\section*{Cycles to the steady fluoride reservoir: response to changed conditions}

\subsection*{Model and conventions}

A cycle of thermal atomic layer etching has two steps. Fluorination turns oxide into fluoride; ligand exchange carries fluoride off. Premises:
\begin{itemize}
\item The film is planar, laterally uniform and thicker than the depth etched. Every thickness is an oxide equivalent: the thickness of oxide that holds the same number of metal atoms per area.
\item Fluorination lasts a time $t$. A fluoride layer of thickness $x$ grows at the rate $K/(2x)$, with constant $K$. A layer of initial thickness $y$ therefore reaches $x^2=y^2+Kt$.
\item Ligand exchange removes a fixed thickness $r$ of fluoride, or the whole layer if that is thinner. It does not attack the oxide.
\item Nothing changes between the steps. $K$, $t$ and $r$ are the same in every cycle of a run.
\end{itemize}
In cycle $n$ the fluoride is $x_n$ thick after fluorination and $y_n$ thick after exchange. The residual $y_n$ is the reservoir handed to the next cycle; $y_0$ is its starting value.

The reference case is a model HfO$_2$ gate oxide with the assumed parameters $K=0.02$~nm$^2$/s, $t=2$~s and $r=0.1$~nm at an assumed temperature $T=550$~K. Hence $Kt=4r^2$. The surface starts bare, $y_0=0$. All numbers below belong to this model.

\subsection*{Question}

The memory length $N$ is the number of cycles over which a small deviation of the residual from its steady value falls by a factor $e$. The settling count $n_\varepsilon$ is the first $n$ at which $y_n$ lies within a fraction $\varepsilon=0.01$ of that value. How do they respond when
\begin{enumerate}
\item[(a)] the fluorination time is doubled, or halved;
\item[(b)] the removal $r$ is halved;
\item[(c)] the temperature is raised by 20~K;
\item[(d)] the run starts with twice the steady residual instead of none;
\item[(e)] the removal is raised towards twice its value?
\end{enumerate}
Predict sign and size by reasoning, then calculate.

\subsection*{Steady reservoir and memory length}

Set $a=Kt/r^2$ and $u_n=y_n/r$. Take $a>1$, that is $r<\sqrt{Kt}$. Then $x_n\ge\sqrt{Kt}>r$, the full $r$ is removed in each cycle, and
\begin{equation}
u_{n+1}=f(u_n),\qquad f(u)=\sqrt{u^2+a}-1 .
\label{eq:map}
\end{equation}
So $K$, $t$ and $r$ act on the scaled sequence through the single number $a$.

The steady state obeys $(y_*+r)^2=y_*^2+Kt$. The squares of $y_*$ cancel, leaving one solution:
\begin{equation}
y_*=\frac{Kt-r^2}{2r}=\frac{a-1}{2}\,r,\qquad
x_*=y_*+r=\frac{a+1}{2}\,r .
\label{eq:steady}
\end{equation}

Differentiate $x^2=y^2+Kt$ at fixed $Kt$: $x\,dx=y\,dy$. Fluorination thus multiplies a small deviation by $y_*/x_*$. Subtracting the fixed $r$ leaves the deviation unchanged. The factor per cycle is
\begin{equation}
m=f'(u_*)=\frac{y_*}{x_*}=\frac{Kt-r^2}{Kt+r^2}=\frac{a-1}{a+1},
\label{eq:m}
\end{equation}
with $u_*=y_*/r$. Writing $m^n=e^{-n/N}$ gives
\begin{equation}
N=\frac{1}{\ln(1/m)}=\frac{1}{2\,\mathrm{artanh}(1/a)} .
\label{eq:N}
\end{equation}

The oxide consumed in cycle $n$ is $g_n=x_n-y_{n-1}=r+y_n-y_{n-1}$. Summing over cycles, the oxide boundary has receded by
\begin{equation}
D_n=nr+y_n-y_0 .
\label{eq:depth}
\end{equation}
The steady etch per cycle is $r$; filling the reservoir consumes the extra oxide $y_*-y_0$.

\subsection*{Deviations of any size}

Let $\delta_n=u_n-u_*$. Subtract $u_*=f(u_*)$ from \eqref{eq:map} and rationalise the difference of the square roots:
\begin{equation}
\delta_{n+1}=q_n\delta_n,\qquad
q_n=\frac{u_n+u_*}{\sqrt{u_n^2+a}+u_*+1}.
\label{eq:q}
\end{equation}
Since $0<q_n<1$, the deviation keeps its sign and shrinks. The sequence is monotonic and bounded, and its limit is the single fixed point $u_*$.

The factor $q_n$ is the slope of the chord of $f$ between $u_n$ and $u_*$. The function is convex, $f''=a/(u^2+a)^{3/2}>0$. Hence $q_n<m$ below the steady value and $q_n>m$ above it.

For a start with $|\delta_0|=u_*$, a constant factor $m$ would reach the tolerance after
\begin{equation}
n_{\mathrm{lin}}=N\ln(1/\varepsilon)
\label{eq:nlin}
\end{equation}
cycles. Convexity turns this estimate into bounds:
\begin{equation}
n_\varepsilon<n_{\mathrm{lin}}+1\quad(y_0=0),\qquad
n_\varepsilon\ge n_{\mathrm{lin}}\quad(y_0=2y_*).
\label{eq:bounds}
\end{equation}
The added 1 allows for rounding up to a whole cycle. The count itself follows from iterating \eqref{eq:map}.

\subsection*{Rules for predicting}

\paragraph{Turnover.} The logarithm $\ln(1/m)=\ln(x_*/y_*)$ is the integral of $dz/z$ from $y_*$ to $x_*$, an interval of length $r$. It lies between $r/x_*$ and $r/y_*$, so
\begin{equation}
\frac{y_*}{r}<N<\frac{x_*}{r}.
\label{eq:turnover}
\end{equation}
The memory length is a turnover time: fluoride stored, divided by fluoride removed per cycle. The midpoint of the interval is $a/2$. Expanding \eqref{eq:N} in $1/a$ gives
\begin{equation}
N=\frac{a}{2}-\frac{1}{6a}+O(a^{-3}).
\label{eq:series}
\end{equation}
First rule: $N$ scales roughly as $Kt/r^2$.

\paragraph{Direction of the correction.} Differentiate \eqref{eq:N}:
\begin{equation}
S=\frac{d\ln N}{d\ln a}=\frac{2aN}{a^2-1}=N\sinh\frac{1}{N}>1 .
\label{eq:S}
\end{equation}
The inequality follows from $\sinh w>w$ for $w>0$. Second rule: $N$ responds more strongly than in proportion to $a$. If $a$ is multiplied by $\lambda<1$, with $\lambda a>1$, then $N$ is multiplied by less than $\lambda$. For $\lambda>1$ there is also an upper limit, because $\mathrm{artanh}\,w>w$ gives $N<a/2$:
\begin{equation}
\lambda<\frac{N(\lambda a)}{N(a)}<\lambda\,\frac{a}{2N(a)} .
\label{eq:window}
\end{equation}

\subsection*{Reference case}

With $a=4$: $y_*=3r/2=0.150$~nm, $x_*=5r/2=0.250$~nm, $m=3/5$ and $N=1.96$ cycles.

Iteration from the bare surface gives the residuals 0.100, 0.124, 0.135 and 0.141~nm. The corresponding factors $q_0$ to $q_3$ are 0.333, 0.528, 0.564 and 0.580; they rise towards $m$. The settling count is $n_\varepsilon=8$, against $n_{\mathrm{lin}}=9.02$.

For small changes about this point,
\begin{equation}
\frac{\partial\ln N}{\partial\ln t}=S=1.04,\qquad
\frac{\partial\ln N}{\partial\ln r}=-2S=-2.09.
\label{eq:sens}
\end{equation}
For any increase of $a$ from 4, \eqref{eq:window} shows that the ratio of memory lengths exceeds $\lambda$ by less than 2.2\,\%.

\subsection*{(a) Fluorination time}

\paragraph{Reasoning.} In the steady state each fluorination must replace the same $r$. A longer exposure does so behind a thicker barrier. The store grows while the throughput stays fixed, so the memory lengthens. Doubling $t$ means $\lambda=2$: expect slightly more than twice $N$, and about twice the count. Halving $t$ should leave less than half of $N$. The steady etch per cycle should not move.

\paragraph{Calculation.} Doubled time: $a=8$, $m=7/9$, $y_*=0.350$~nm and $N=3.98$. This is 2.03 times the reference value. The count rises from 8 to 15.

Halved time: $a=2$, $m=1/3$, $y_*=0.0500$~nm and $N=0.910$, a ratio of 0.465. The count falls to 4.

Now let the time be doubled in a run that is already steady. With $y_*$ and $t$ the reference values, the next cycle consumes
\begin{equation}
g=\sqrt{y_*^2+2Kt}-y_*=0.170~\mathrm{nm}
\label{eq:jump}
\end{equation}
of oxide, or $1.70\,r$. As the reservoir fills, the consumption returns to $r$. By \eqref{eq:depth} the lasting gain in depth is the increase of the reservoir, $Kt/(2r)=0.200$~nm.

\subsection*{(b) Removal halved}

\paragraph{Reasoning.} Two effects act in the same direction. Less fluoride has to be replaced, so the steady barrier is thicker. This larger store is then turned over in smaller steps. Each effect gives about a factor 2, and $\lambda=4$. Expect slightly more than four times $N$. The thickness removed during one memory length, $Nr$, should about double.

\paragraph{Calculation.} Here $a=16$, $m=15/17$, $y_*=0.375$~nm and $N=7.99$. The ratio to the reference is 4.08, inside the limits \eqref{eq:window}. The count is 30.

The product $Nr$ grows by a factor 2.04. The thickness carried off before settling, $n_\varepsilon r$, grows from 0.80 to 1.5~nm. A finer etch step thus lengthens the transient in depth as well as in cycles. To restore the reference count at half the removal, divide $t$ by 4; this restores $a$ and halves every thickness.

\subsection*{(c) Temperature raised}

Take $K\propto\exp(-E_K/k_BT)$ and $r\propto\exp(-E_r/k_BT)$, with $k_B$ the Boltzmann constant and an assumed activation energy $E_K=0.5$~eV. Compare two assumed cases, $E_r=0$ and $E_r=0.4$~eV. On going from $T$ to $T'$ at fixed $t$, $a$ is multiplied by
\begin{equation}
\lambda=\exp\left[\frac{E_K-2E_r}{k_B}\left(\frac{1}{T}-\frac{1}{T'}\right)\right].
\label{eq:lambda}
\end{equation}

\paragraph{Reasoning.} Faster fluorination lengthens the memory; larger removal shortens it. The removal enters $a$ squared, so the sign of the response is that of $E_K-2E_r$. At $E_r=E_K/2$ the memory length does not move. For $E_r=0$ heating acts like a longer exposure, and $N$ should rise by slightly more than $\lambda=1.45$. For $E_r=0.4$~eV the removal wins, and $N$ should be multiplied by slightly less than $\lambda=0.801$.

\paragraph{Calculation.} Take $T'=570$~K. For $E_r=0$: $a=5.79$ and $N=2.87$, a ratio of 1.46. The count rises to 11.

For $E_r=0.4$~eV: the removal grows to 0.134~nm, $a=3.20$ and $N=1.55$, a ratio of 0.791. The count falls to 6. The memory shortens although $K$ has risen by the same factor as before.

\subsection*{(d) Start with excess fluoride}

\paragraph{Reasoning.} The starting value appears in neither \eqref{eq:steady} nor \eqref{eq:N}, so $y_*$ and $N$ stay as they are. The start $y_0=2y_*$ is as far from the steady value as the bare surface. But a thick layer shields the oxide, and its fluorination responds weakly to a further change of thickness. The restoring effect is weaker from above: $q_n>m$. Expect a larger count, at least $n_{\mathrm{lin}}=9.02$ by \eqref{eq:bounds}.

\paragraph{Calculation.} Start from $y_0=3r=0.300$~nm. The first factor is $q_0=0.737$, against $1/3$ from the bare surface. Iteration gives $n_\varepsilon=11$, against 8. These two starts share one memory length but have different settling counts.

For a thicker start, note that $f(u)>u-1$: the residual falls by less than $r$ per cycle. Hence $n_\varepsilon>[y_0-(1+\varepsilon)y_*]/r$ for a start above the tolerance band. The count then grows at least linearly with $y_0$, whereas a constant factor $m$ would give logarithmic growth.

\subsection*{(e) Removal raised to the threshold}

\paragraph{Reasoning.} Doubling $r$ brings it to $\sqrt{Kt}$, so $a\to1$. The exchange step then strips all the fluoride that a bare surface forms. No reservoir is handed on, and the memory must vanish. Proportionality to $a$ would leave a quarter of $N$; the second rule says that less remains.

\paragraph{Calculation.} Multiply $r$ by 1.9. Then $a=1.11$, $m=0.0512$ and $N=0.337$. The ratio to the reference is 0.172, below $\lambda=0.277$. As $a\to1$, \eqref{eq:steady}--\eqref{eq:N} give $y_*\to0$, $m\to0$ and $N\to0$.

The removal $r$ runs in the plot from half its reference value to just below the threshold $\sqrt{Kt}=0.200$~nm, at fixed $K=0.02$~nm$^2$/s and $t=2$~s. The memory length $N$ falls throughout and stays between the turnover bounds $y_*/r$ and $x_*/r$ of \eqref{eq:turnover}. It follows their midpoint $a/2$ closely at small $r$, but drops away towards zero near the threshold, where $a/2$ tends to $1/2$.

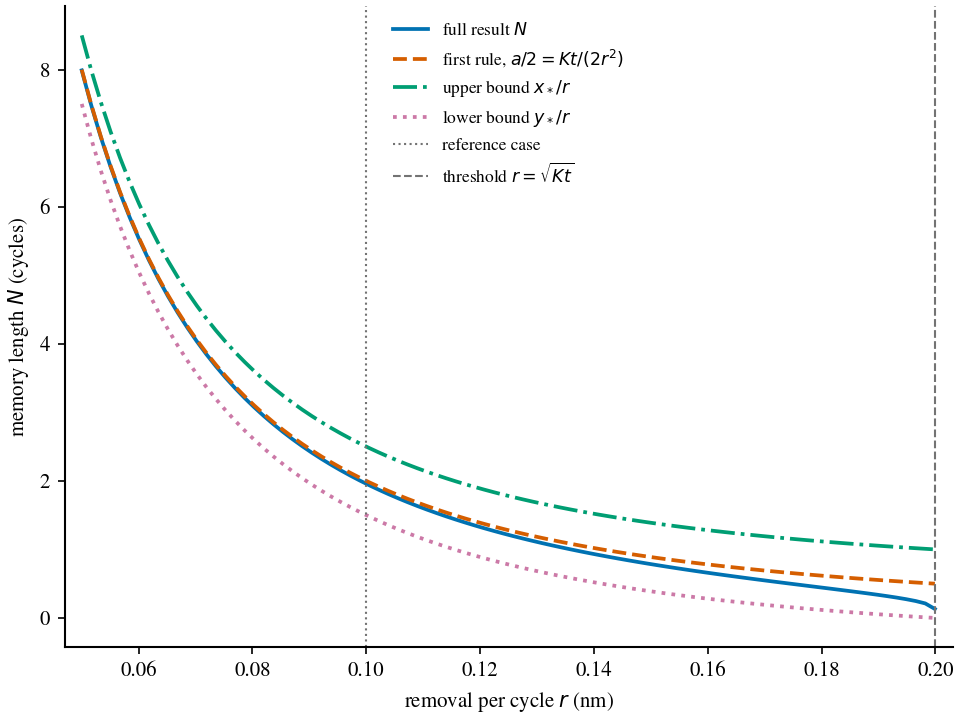

For $a\le1$ a bare surface forms $x_1=\sqrt{Kt}\le r$, and all of it is removed. Then $y_1=0$, and every cycle repeats the first. The etch per cycle is $\sqrt{Kt}=0.200$~nm. In this range it is independent of $r$ and proportional to $\sqrt{t}$.

\subsection*{Collected responses}

Each row changes one condition of the reference case.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $a$ & $m$ & $y_*$ (nm) & $N$ & $n_{\mathrm{lin}}$ & $n_\varepsilon$ \\
\hline
none & 4 & 0.600 & 0.150 & 1.96 & 9.02 & 8 \\
$t$ doubled & 8 & 0.778 & 0.350 & 3.98 & 18.3 & 15 \\
$t$ halved & 2 & 0.333 & 0.0500 & 0.910 & 4.19 & 4 \\
$r$ halved & 16 & 0.882 & 0.375 & 7.99 & 36.8 & 30 \\
heated, $E_r=0$ & 5.79 & 0.706 & 0.240 & 2.87 & 13.2 & 11 \\
heated, $E_r=0.4$~eV & 3.20 & 0.524 & 0.148 & 1.55 & 7.13 & 6 \\
$y_0=2y_*$ & 4 & 0.600 & 0.150 & 1.96 & 9.02 & 11 \\
\hline
\end{tabular}
\end{center}

Every row obeys \eqref{eq:bounds}. The ratio $Kt/r^2$ fixes the memory length; the settling count depends in addition on the scaled start $y_0/r$ and on the tolerance.